\section*{Volume-accommodation ceiling on silicon injection}

\textbf{Student:} Silicon dioxide needs more room than the silicon it is made from. How does that limit the number of silicon atoms pushed into the crystal?

\textbf{Lecturer:} Through two balances, one of atoms and one of volume. Take a flat silicon surface of area $A$, bare at the start. Oxidation removes lattice sites from the top of the crystal and leaves a hole below the plane of the original surface. The premises are these.
\begin{enumerate}
\item Each lattice site has the volume $\Omega$, and each removed site held one silicon atom.
\item Each removed atom ends in one of two states: bound in the oxide, or ejected into the crystal. The final numbers are $m>0$ oxidised and $e\ge 0$ ejected atoms.
\item One SiO$_2$ unit in the finished oxide has the volume $R\Omega$ with $R>1$. The room taken by the oxygen is included in $R$, and the oxide keeps no elastic compression.
\item The oxide fills the hole without voids. Oxide that does not fit lies above the original surface plane and has the volume $W\ge 0$.
\item Ejected atoms settle in the crystal outside the hole, and their settling does not change the volume of the hole.
\end{enumerate}

\textbf{Student:} Then write the balances before you tell me the answer.

\textbf{Lecturer:} By the second premise the number of removed atoms is
\begin{equation}
N = m+e .
\label{eq:atoms}
\end{equation}
By the first premise the hole has the volume $N\Omega=(m+e)\Omega$. By the third, the oxide has the volume $mR\Omega$. The fourth says that this oxide is divided between the hole and the space above it, so
\begin{equation}
mR\Omega = (m+e)\Omega + W .
\label{eq:volume}
\end{equation}
Subtract $m\Omega$ from both sides:
\begin{equation}
(R-1)\,m\Omega = e\,\Omega + W .
\label{eq:misfit}
\end{equation}
The left side is the misfit volume: the volume of the oxide less the volume of the silicon built into it. The right side lists the two ways to house it. Each ejected atom supplies one site volume, and the rest is moved above the surface.

\textbf{Student:} Where is the ceiling? So far $e$ can be anything.

\textbf{Lecturer:} Divide (\ref{eq:misfit}) by $m\Omega$ and solve for the number of ejected atoms per oxidised atom, which I call $\nu$:
\begin{equation}
\nu \equiv \frac{e}{m} = R-1-\frac{W}{m\Omega} .
\label{eq:nu}
\end{equation}
Since $W\ge 0$, the last term cannot raise $\nu$. Therefore
\begin{equation}
\nu \le \nu_{\max} = R-1 ,
\label{eq:numax}
\end{equation}
with equality when $W=0$, that is, when ejection relieves the whole misfit.

\textbf{Student:} I object. For $R>2$ that number is larger than one. How can more atoms be ejected than there are?

\textbf{Lecturer:} The ratio $\nu$ compares ejected atoms with oxidised atoms, and these are two separate groups. A value above one says that the ejected group is the larger. The share of all removed silicon that is ejected is a different quantity:
\begin{equation}
\varphi \equiv \frac{e}{m+e} = \frac{\nu}{1+\nu} .
\label{eq:phi}
\end{equation}
The second form follows on dividing numerator and denominator by $m$. For finite $\nu$ it is below one.

\textbf{Student:} You have a ceiling on $\nu$. Why should it also give a ceiling on $\varphi$, when $\nu$ stands in the denominator too?

\textbf{Lecturer:} Because $\varphi$ rises with $\nu$. The quotient rule gives
\begin{equation}
\frac{d\varphi}{d\nu} = \frac{(1+\nu)-\nu}{(1+\nu)^2} = \frac{1}{(1+\nu)^2} > 0 .
\label{eq:slope}
\end{equation}
So the largest $\nu$ belongs to the largest $\varphi$. Put $\nu_{\max}=R-1$ into (\ref{eq:phi}):
\begin{equation}
\varphi \le \varphi_{\max} = \frac{R-1}{1+(R-1)} = \frac{R-1}{R} .
\label{eq:phimax}
\end{equation}

\textbf{Student:} Suppose an atom is pushed out of its site, wanders into the oxide and is oxidised there. Have you not missed an ejection?

\textbf{Lecturer:} The numbers $m$ and $e$ are final numbers. That atom ends in the oxide, so it belongs to $m$. Its old site is part of the hole, and its oxide unit takes the volume $R\Omega$ like any other. Equations (\ref{eq:atoms}) and (\ref{eq:volume}) hold for it unchanged.

\textbf{Student:} And if some of the removed sites were vacancies? Your first premise forbids them, but would they break the ceiling?

\textbf{Lecturer:} Drop that part of the premise and let $v\ge 0$ removed sites be empty. The hole then has the volume $(m+e+v)\Omega$, and the same subtraction gives
\begin{equation}
e+v = (R-1)\,m-\frac{W}{\Omega} \le (R-1)\,m .
\label{eq:vac}
\end{equation}
Since $v\ge 0$, the bound $e\le (R-1)m$ survives. Empty sites take up part of the misfit and leave less of it to ejection. From here on I return to $v=0$.

\textbf{Student:} Now let the oxide flow. I take viscous flow to be incompressible. How can a flow that keeps volume relieve a misfit of volume?

\textbf{Lecturer:} By moving volume, not by destroying it. The flow carries oxide out of the confined hole and through the original surface plane. The volume moved there is $W$. Let injection relieve the share $f$ of the misfit volume, with $0\le f\le 1$, and let flow relieve the remainder:
\begin{equation}
W = (1-f)(R-1)\,m\Omega .
\label{eq:flow}
\end{equation}
Insert this into (\ref{eq:nu}):
\begin{equation}
\nu = (R-1)-(1-f)(R-1) = f(R-1) .
\label{eq:nuf}
\end{equation}
The ejected number per oxidised atom is the share $f$ of its ceiling.

\textbf{Student:} Then the ejected fraction of all removed silicon is also $f$ times its ceiling, $f(R-1)/R$?

\textbf{Lecturer:} Test it by inserting (\ref{eq:nuf}) into (\ref{eq:phi}):
\begin{equation}
\varphi = \frac{f(R-1)}{1+f(R-1)} .
\label{eq:phif}
\end{equation}
The denominator is not $R$ unless $f=1$. Fewer ejected atoms also mean fewer removed atoms for the same amount of oxide. Divide (\ref{eq:phif}) by your proposal:
\begin{equation}
\frac{\varphi}{f\varphi_{\max}} = \frac{R}{1+f(R-1)} .
\label{eq:ratio}
\end{equation}
The numerator exceeds the denominator by $(1-f)(R-1)$, which is positive for $f<1$. Your proposal is therefore too small for $0<f<1$, and as $f\to 0$ it is too small by the factor $R$.

The share $f$ of the misfit relieved by injection is varied here from 0 to 1, at a fixed, assumed volume ratio $R=$ 2.25, and the ejected fraction $\varphi$ is plotted with your proposal $f\varphi_{\max}$. The two agree only at the ends; in between, $\varphi$ bends above your straight line.

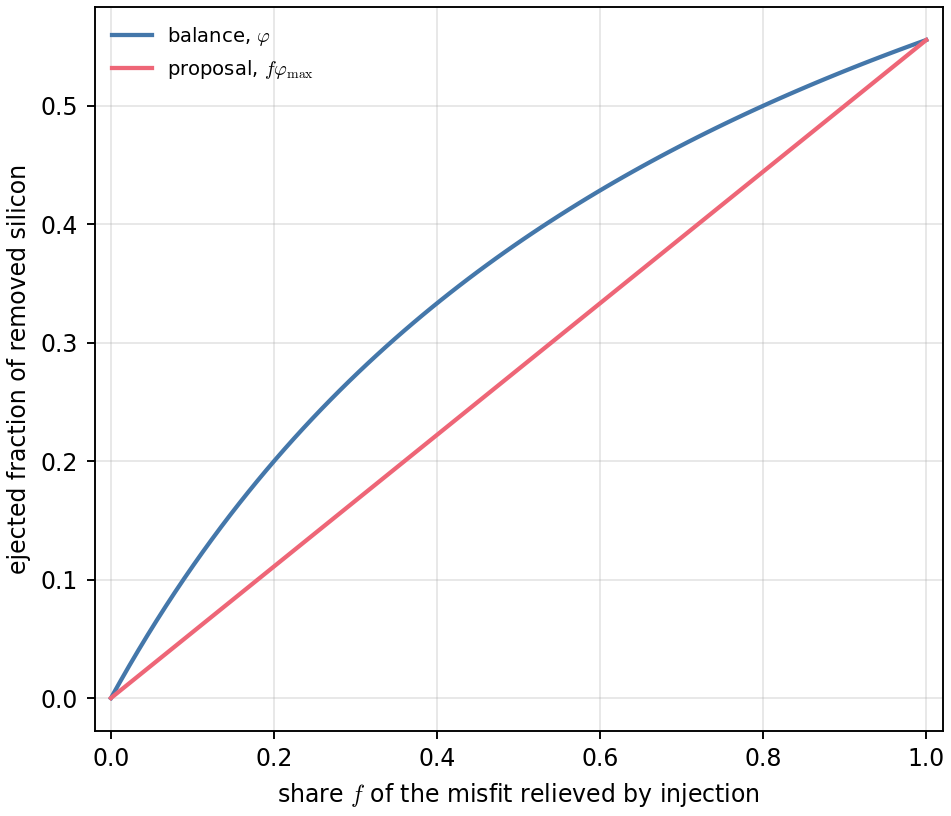

\textbf{Student:} I would like a check that does not use the same ratio again. What does the geometry say?

\textbf{Lecturer:} Let the oxide be a uniform layer of thickness $x$ over the area $A$, and let $s$ be the depth of the hole. Dividing the two volumes by $A$ gives
\begin{equation}
x = \frac{mR\Omega}{A}, \qquad
s = \frac{(m+e)\Omega}{A} = \frac{m\Omega}{A}\,[1+f(R-1)] .
\label{eq:depths}
\end{equation}
Their quotient is
\begin{equation}
\frac{x}{s} = \frac{R}{1+f(R-1)} .
\label{eq:xs}
\end{equation}
For $f=1$ this gives $x=s$: the oxide just fills the hole, and nothing stands above the old surface. For $f=0$ it gives $x=Rs$: no atom is ejected, and the whole misfit stands above the old surface. In between, the top of the oxide lies above the old surface by
\begin{equation}
x-s = \frac{m\Omega}{A}\,(1-f)(R-1) = \frac{W}{A} ,
\label{eq:rise}
\end{equation}
which is the volume moved by flow, per unit area, as (\ref{eq:flow}) requires.

\textbf{Student:} A ratio does not tell me how many atoms enter the crystal. Can you get a dose from the oxide thickness?

\textbf{Lecturer:} Yes. The first part of (\ref{eq:depths}) gives the number of oxidised atoms per area, $m/A=x/(R\Omega)$. Multiply by $\nu$ to obtain the ejected number per area:
\begin{equation}
D \equiv \frac{e}{A} = \frac{f(R-1)}{R\,\Omega}\,x .
\label{eq:dose}
\end{equation}

\textbf{Student:} But the oxide does not grow at a steady rate. Should a fast start not change the dose?

\textbf{Lecturer:} It changes the flux at a given time. Let $f$, $R$ and $\Omega$ be constant during growth. Differentiating (\ref{eq:dose}) with respect to time $t$ gives the injection flux
\begin{equation}
J = \frac{dD}{dt} = \frac{f(R-1)}{R\,\Omega}\,\frac{dx}{dt} .
\label{eq:flux}
\end{equation}
Take parabolic growth, $x=\sqrt{Bt}$ with constant $B$, as a test. Then $dx/dt=\frac{1}{2}\sqrt{B/t}$, and up to the time $T$
\begin{equation}
\int_0^T J\,dt
= \frac{f(R-1)}{R\,\Omega}\int_0^T \frac{1}{2}\sqrt{\frac{B}{t}}\;dt
= \frac{f(R-1)}{R\,\Omega}\sqrt{BT} .
\label{eq:parabolic}
\end{equation}
Since $\sqrt{BT}$ is the final thickness, this is (\ref{eq:dose}) again. The fast start puts more of the dose at early times and leaves the total unchanged.

\textbf{Student:} Then give me numbers for an oxide that flows so well that one percent of the misfit is left to injection.

\textbf{Lecturer:} Take a model silicon layer with an assumed volume ratio $R=$ 2.25 and an assumed site volume $\Omega=$ 0.02 nm$^3$. The given conditions are $f=$ 0.01 and an oxide thickness $x=$ 10 nm.

First the ceiling, with no flow at all. Equation (\ref{eq:numax}) gives 1.25 ejected atoms per oxidised atom, and (\ref{eq:phimax}) gives an ejected fraction of 0.556 of all removed silicon.

Now let the oxide flow. Equation (\ref{eq:nuf}) gives $\nu=$ 0.0125, and (\ref{eq:phif}) gives $\varphi=$ 0.0123. The proposal $f\varphi_{\max}$ would have given 0.00556.

The layer contains 222 oxidised atoms per nm$^2$. By (\ref{eq:dose}) the crystal receives 2.78 ejected atoms per nm$^2$. The hole is 4.50 nm deep, and the top of the oxide stands 5.50 nm above the original surface. These two lengths add up to the oxide thickness, so the volume balance closes for this model layer.